\section{Shot-noise limit on reading a ferroelectric tunnel junction}

\subsection*{Problem}

A tunnel junction with a ferroelectric BiFeO$_3$ barrier stores one bit in the direction of its polarisation. The bit is read by applying a fixed voltage, collecting the tunnel charge during a window of duration $t$, and comparing this charge with a threshold. The junction is treated as a model with these premises:
\begin{itemize}
\item The polarisation, and with it the mean current, stays constant during the window. The mean current is $I_{\mathrm{on}}$ in one state and $I_{\mathrm{off}}<I_{\mathrm{on}}$ in the other.
\item Electrons cross the barrier one at a time, independently of each other, and all in the direction of the read current.
\item Both current densities are the same for all junction areas, so both currents are proportional to the area $A$.
\end{itemize}

The data are as follows.
\begin{itemize}
\item On-off ratio: $r=I_{\mathrm{on}}/I_{\mathrm{off}}=10000$.
\item On-state current density at the read voltage: $J_{\mathrm{on}}=10\ \mathrm{A\,cm^{-2}}$, an assumed parameter of the model.
\item Junction shape: a square of side $a=50\ \mathrm{nm}$.
\item Required separation: the threshold lies at least $k=6$ standard deviations below the on-state mean and at least $k$ standard deviations above the off-state mean.
\end{itemize}

\begin{enumerate}
\item[(a)] Derive the shortest window that meets the separation requirement when shot noise is the only noise.
\item[(b)] Evaluate this window and the mean numbers of electrons collected in it.
\item[(c)] Find how the window depends on area. Evaluate it for sides of $20\ \mathrm{nm}$ and $10\ \mathrm{nm}$, and find the smallest side that can be read within $100\ \mathrm{ns}$.
\item[(d)] Find the probabilities of a wrong decision at the threshold of part (a), and compare them with the one-sided tail of a normal distribution beyond $k$ standard deviations. Then find the integer threshold that makes the larger of the two error probabilities smallest in the same window.
\item[(e)] Find the shortest window in which neither error probability exceeds that normal tail.
\item[(f)] The charge integrator now adds independent noise of zero mean. Its standard deviation corresponds to $n_{\mathrm a}=100$ electrons, an assumed value that depends neither on the state nor on $t$ or $A$. Find the new shortest window for the separation requirement of part (a).
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The shortest window.}
Let $e>0$ be the elementary charge and $I$ the magnitude of the mean current. Electrons then cross at the mean rate $I/e$, and the mean number collected is
\begin{equation}
N=\frac{It}{e}.
\end{equation}
To find the spread, divide the window into $M$ equal slots. For large $M$ each slot contains one crossing with probability $N/M$ and otherwise none, independently of the other slots. The variance of one slot is $(N/M)(1-N/M)$, and the variances of independent slots add. The total number $n$ therefore has the variance
\begin{equation}
\sigma^2=\lim_{M\to\infty}M\,\frac{N}{M}\left(1-\frac{N}{M}\right)=N .
\end{equation}
In the same limit the binomial distribution of $n$ becomes the Poisson distribution
\begin{equation}
P(n)=\frac{N^n}{n!}\exp(-N).
\end{equation}

Write $N_{\mathrm{on}}$ and $N_{\mathrm{off}}$ for the two means, and $\theta$ for the threshold expressed as a number of electrons. The separation requirement is
\begin{equation}
N_{\mathrm{off}}+k\sqrt{N_{\mathrm{off}}}\;\le\;\theta\;\le\;N_{\mathrm{on}}-k\sqrt{N_{\mathrm{on}}}.
\end{equation}
A suitable $\theta$ exists if and only if the left end does not exceed the right end:
\begin{equation}
N_{\mathrm{on}}-N_{\mathrm{off}}\ge k\left(\sqrt{N_{\mathrm{on}}}+\sqrt{N_{\mathrm{off}}}\right).
\end{equation}
The left side factorises into $(\sqrt{N_{\mathrm{on}}}-\sqrt{N_{\mathrm{off}}})(\sqrt{N_{\mathrm{on}}}+\sqrt{N_{\mathrm{off}}})$. Division by the positive sum of roots gives
\begin{equation}
\sqrt{N_{\mathrm{on}}}-\sqrt{N_{\mathrm{off}}}\ge k .
\end{equation}
Inserting $N=It/e$ for each state and squaring yields
\begin{equation}
t\ge t_{\min}=\frac{e k^2}{\left(\sqrt{I_{\mathrm{on}}}-\sqrt{I_{\mathrm{off}}}\right)^2}
=\frac{e k^2}{I_{\mathrm{on}}\left(1-1/\sqrt r\right)^2}.
\label{eq:tmin}
\end{equation}
The unit is $\mathrm{C/A}=\mathrm{s}$, as it must be.

At $t=t_{\min}$ the two limits on $\theta$ coincide. With $k=\sqrt{N_{\mathrm{on}}}-\sqrt{N_{\mathrm{off}}}$ the threshold is
\begin{equation}
\theta=N_{\mathrm{off}}+k\sqrt{N_{\mathrm{off}}}=\sqrt{N_{\mathrm{on}}N_{\mathrm{off}}},
\end{equation}
the geometric mean of the two mean counts.

\paragraph{(b) Numbers for the given junction.}
The side is $a=5.00 \times 10^{-6}\ \mathrm{cm}$, so the on current is
\begin{equation}
I_{\mathrm{on}}=J_{\mathrm{on}}a^2=(10\ \mathrm{A\,cm^{-2}})\,(5.00 \times 10^{-6}\ \mathrm{cm})^2=2.50 \times 10^{-10}\ \mathrm{A},
\end{equation}
and the off current is $I_{\mathrm{off}}=I_{\mathrm{on}}/r=2.50 \times 10^{-14}\ \mathrm{A}$. Equation~(\ref{eq:tmin}) gives
\begin{equation}
t_{\min}=\frac{(1.602 \times 10^{-19}\ \mathrm{C})\,(6)^2}{(2.50 \times 10^{-10}\ \mathrm{A})\,\left(1-1/\sqrt{10000}\right)^2}
=2.35 \times 10^{-8}\ \mathrm{s}=23.5\ \mathrm{ns}.
\end{equation}
The mean counts in this window are
\begin{equation}
N_{\mathrm{on}}=\frac{I_{\mathrm{on}}t_{\min}}{e}=\frac{k^2}{(1-1/\sqrt r)^2}=36.7,
\qquad
N_{\mathrm{off}}=\frac{N_{\mathrm{on}}}{r}=0.00367.
\end{equation}
As $r\to\infty$ the on count tends to $k^2$. A larger on-off ratio at the same on current can therefore shorten the window to no less than $ek^2/I_{\mathrm{on}}=23.1\ \mathrm{ns}$.

\paragraph{(c) Dependence on area.}
With $I_{\mathrm{on}}=J_{\mathrm{on}}A$ and a fixed ratio $r$, equation~(\ref{eq:tmin}) becomes
\begin{equation}
t_{\min}=\frac{e k^2}{J_{\mathrm{on}}\left(1-1/\sqrt r\right)^2}\,\frac1A .
\label{eq:area}
\end{equation}
The required number of electrons does not depend on area, while the rate at which they arrive is proportional to it. The window thus grows as $1/A$, or as $1/a^2$ for a square:

\begin{center}
\begin{tabular}{ccc}
\hline
side $a$ (nm) & on current (A) & $t_{\min}$ (ns)\\
\hline
$50$ & $2.50 \times 10^{-10}$ & $23.5$\\
$20$ & $4.00 \times 10^{-11}$ & $147$\\
$10$ & $1.00 \times 10^{-11}$ & $588$\\
\hline
\end{tabular}
\end{center}

For a permitted window $t_{\mathrm b}=100\ \mathrm{ns}$, set $t_{\min}=t_{\mathrm b}$ and $A=a_{\min}^2$ in equation~(\ref{eq:area}):
\begin{equation}
a_{\min}=\frac{k}{1-1/\sqrt r}\sqrt{\frac{e}{J_{\mathrm{on}}t_{\mathrm b}}}=24.3\ \mathrm{nm}.
\end{equation}
The unit under the root is $\mathrm{C/(A\,cm^{-2}\,s)}=\mathrm{cm^2}$, so the result is a length.

\paragraph{(d) Error probabilities.}
The collected number $n$ is an integer. A threshold therefore acts through the smallest integer $m$ that is read as ``on'': the decision is ``on'' for $n\ge m$ and ``off'' for $n<m$. The probability of reading an off state as on is
\begin{equation}
P_{\mathrm{false}}(m)=\exp(-N_{\mathrm{off}})\sum_{j=m}^{\infty}\frac{N_{\mathrm{off}}^{\,j}}{j!},
\label{eq:false}
\end{equation}
and the probability of reading an on state as off is
\begin{equation}
P_{\mathrm{miss}}(m)=\exp(-N_{\mathrm{on}})\sum_{j=0}^{m-1}\frac{N_{\mathrm{on}}^{\,j}}{j!}.
\label{eq:miss}
\end{equation}
The comparison value, the one-sided tail of a normal distribution, is
\begin{equation}
p_k=\frac12\,\mathrm{erfc}\!\left(\frac{k}{\sqrt2}\right)=9.87 \times 10^{-10}.
\end{equation}

The threshold of part (a) is $\theta=\sqrt{N_{\mathrm{on}}N_{\mathrm{off}}}=0.367$ electrons. It lies between 0 and 1, so $m=1$ and a single electron is read as ``on''. The errors are
\begin{equation}
P_{\mathrm{false}}(1)=1-\exp(-N_{\mathrm{off}})=0.00367,\qquad
P_{\mathrm{miss}}(1)=\exp(-N_{\mathrm{on}})=1.12 \times 10^{-16}.
\end{equation}
The first exceeds $p_k$ by the factor $3.72 \times 10^{6}$. One electron lies $(1-N_{\mathrm{off}})/\sqrt{N_{\mathrm{off}}}=16.4$ standard deviations above the off-state mean, yet the probability of collecting at least one is $1-\exp(-N_{\mathrm{off}})$. The requirement of $k$ standard deviations thus fixes a separation of means, and here it does not fix the error probability that a normal distribution would assign to it.

Raising $m$ lowers the false readings and raises the missed ones. In the same window $t_{\min}$, equations~(\ref{eq:false}) and~(\ref{eq:miss}) give:

\begin{center}
\begin{tabular}{ccc}
\hline
$m$ & $P_{\mathrm{false}}(m)$ & $P_{\mathrm{miss}}(m)$\\
\hline
1 & $0.00367$ & $1.12 \times 10^{-16}$\\
2 & $6.73 \times 10^{-6}$ & $4.21 \times 10^{-15}$\\
3 & $8.24 \times 10^{-9}$ & $7.95 \times 10^{-14}$\\
4 & $7.56 \times 10^{-12}$ & $1.00 \times 10^{-12}$\\
5 & $5.55 \times 10^{-15}$ & $9.47 \times 10^{-12}$\\
\hline
\end{tabular}
\end{center}

At $m=4$ the larger error is $P_{\mathrm{false}}(4)$. For $m\le3$ the false readings are at least $P_{\mathrm{false}}(3)$, and for $m\ge5$ the missed readings are at least $P_{\mathrm{miss}}(5)$. Both of these values exceed $P_{\mathrm{false}}(4)$, so $m=4$ makes the larger error smallest. Both errors at $m=4$ are below $p_k$.

\paragraph{(e) The shortest window for a prescribed error probability.}
Now let the window vary, with mean on count $N$ and mean off count $N/r$, and require that neither error exceeds $p_k$. Differentiating the sums term by term leaves one term of each:
\begin{equation}
\frac{\partial P_{\mathrm{false}}}{\partial N_{\mathrm{off}}}=\frac{N_{\mathrm{off}}^{\,m-1}\exp(-N_{\mathrm{off}})}{(m-1)!}>0,
\qquad
\frac{\partial P_{\mathrm{miss}}}{\partial N_{\mathrm{on}}}=-\frac{N_{\mathrm{on}}^{\,m-1}\exp(-N_{\mathrm{on}})}{(m-1)!}<0 .
\end{equation}
A longer window therefore reduces missed readings and increases false ones at fixed $m$.

First exclude $m\le3$. For every $m\ge1$ the missed readings are at least $\exp(-N)$, so the requirement implies
\begin{equation}
N\ge N_1=-\ln p_k=20.7.
\end{equation}
For $m\le3$ and $N\ge N_1$, the false readings are at least those at $m=3$ and $N=N_1$. These amount to $1.48 \times 10^{-9}$, which exceeds $p_k$. Hence $m\ge4$.

Missed readings increase with $m$, so the shortest window among the remaining thresholds belongs to $m=4$, provided that its false readings are also acceptable. The mean on count $N_4$ is the positive solution of
\begin{equation}
\exp(-N_4)\left(1+N_4+\frac{N_4^2}{2}+\frac{N_4^3}{6}\right)=p_k,
\end{equation}
which is $N_4=29.2$. At this count the false readings are $3.01 \times 10^{-12}$, below $p_k$, so both requirements are met. The window is
\begin{equation}
t_4=\frac{eN_4}{I_{\mathrm{on}}}=\frac{(1.602 \times 10^{-19}\ \mathrm{C})\,(29.2)}{2.50 \times 10^{-10}\ \mathrm{A}}=18.7\ \mathrm{ns}.
\end{equation}
This is shorter than $t_{\min}$: equation~(\ref{eq:tmin}) is the lower limit for a separation of $k$ standard deviations, and $t_4$ is the lower limit for the error probability $p_k$. Since $N_4$ depends on $p_k$ and $r$ alone, $t_4$ also grows as $1/A$ at fixed current densities.

\paragraph{(f) Noise of the integrator.}
Variances of independent contributions add, so the variance of the measured charge, in units of $e^2$, is $N+n_{\mathrm a}^2$ in each state. The separation requirement becomes
\begin{equation}
N_{\mathrm{on}}-N_{\mathrm{off}}\ge k\left(\sqrt{N_{\mathrm{on}}+n_{\mathrm a}^2}+\sqrt{N_{\mathrm{off}}+n_{\mathrm a}^2}\right).
\end{equation}
The left side is also the difference of the two variances, and the factorisation of part (a) gives
\begin{equation}
\sqrt{N_{\mathrm{on}}+n_{\mathrm a}^2}-\sqrt{N_{\mathrm{off}}+n_{\mathrm a}^2}\ge k .
\end{equation}
Take the equality, with $N_{\mathrm{on}}=N$ and $N_{\mathrm{off}}=N/r$. Moving the second root to the right and squaring leads to
\begin{equation}
N\left(1-\frac1r\right)-k^2=2k\sqrt{\frac Nr+n_{\mathrm a}^2}.
\end{equation}
A second squaring gives a quadratic equation in $N$. Its larger root makes the left side positive, as the equation demands, and its smaller root makes it negative. The solution is
\begin{equation}
N=\frac{k^2}{(1-1/r)^2}\left[1+\frac1r+2\sqrt{\frac1r+\left(1-\frac1r\right)^2\frac{n_{\mathrm a}^2}{k^2}}\,\right].
\label{eq:amp}
\end{equation}
For $n_{\mathrm a}=0$ the bracket is $(1+1/\sqrt r)^2$, and $N$ returns to $k^2/(1-1/\sqrt r)^2$. The right side increases with $n_{\mathrm a}$, so the integrator noise lengthens the window beyond the shot-noise limit.

With $n_{\mathrm a}=100$, equation~(\ref{eq:amp}) gives $N=1240$ electrons and
\begin{equation}
t=\frac{eN}{I_{\mathrm{on}}}=\frac{(1.602 \times 10^{-19}\ \mathrm{C})\,(1240)}{2.50 \times 10^{-10}\ \mathrm{A}}=792\ \mathrm{ns},
\end{equation}
which is $33.7$ times the shot-noise limit $t_{\min}$. The required count again contains no area, because $n_{\mathrm a}$ was taken as independent of $A$. The window therefore keeps its $1/A$ dependence, with a larger coefficient.

The shortest window stays close to its shot-noise limit while $n_{\mathrm a}$ is small, and it grows nearly in proportion to $n_{\mathrm a}$ once the integrator noise dominates. The curves show $t=eN/I_{\mathrm{on}}$ with $N$ from equation~(\ref{eq:amp}) for squares of side $50$, $20$ and $10\ \mathrm{nm}$, with $r=10000$, $k=6$ and $J_{\mathrm{on}}=10\ \mathrm{A\,cm^{-2}}$ held fixed. On the logarithmic scale a smaller area shifts the whole curve upwards without changing its shape.

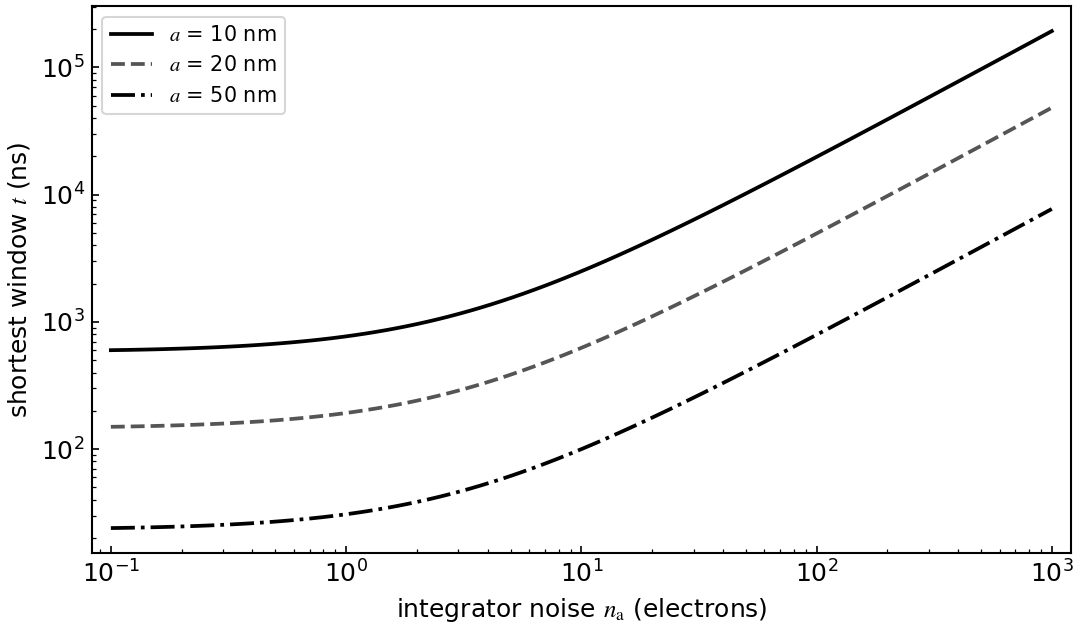

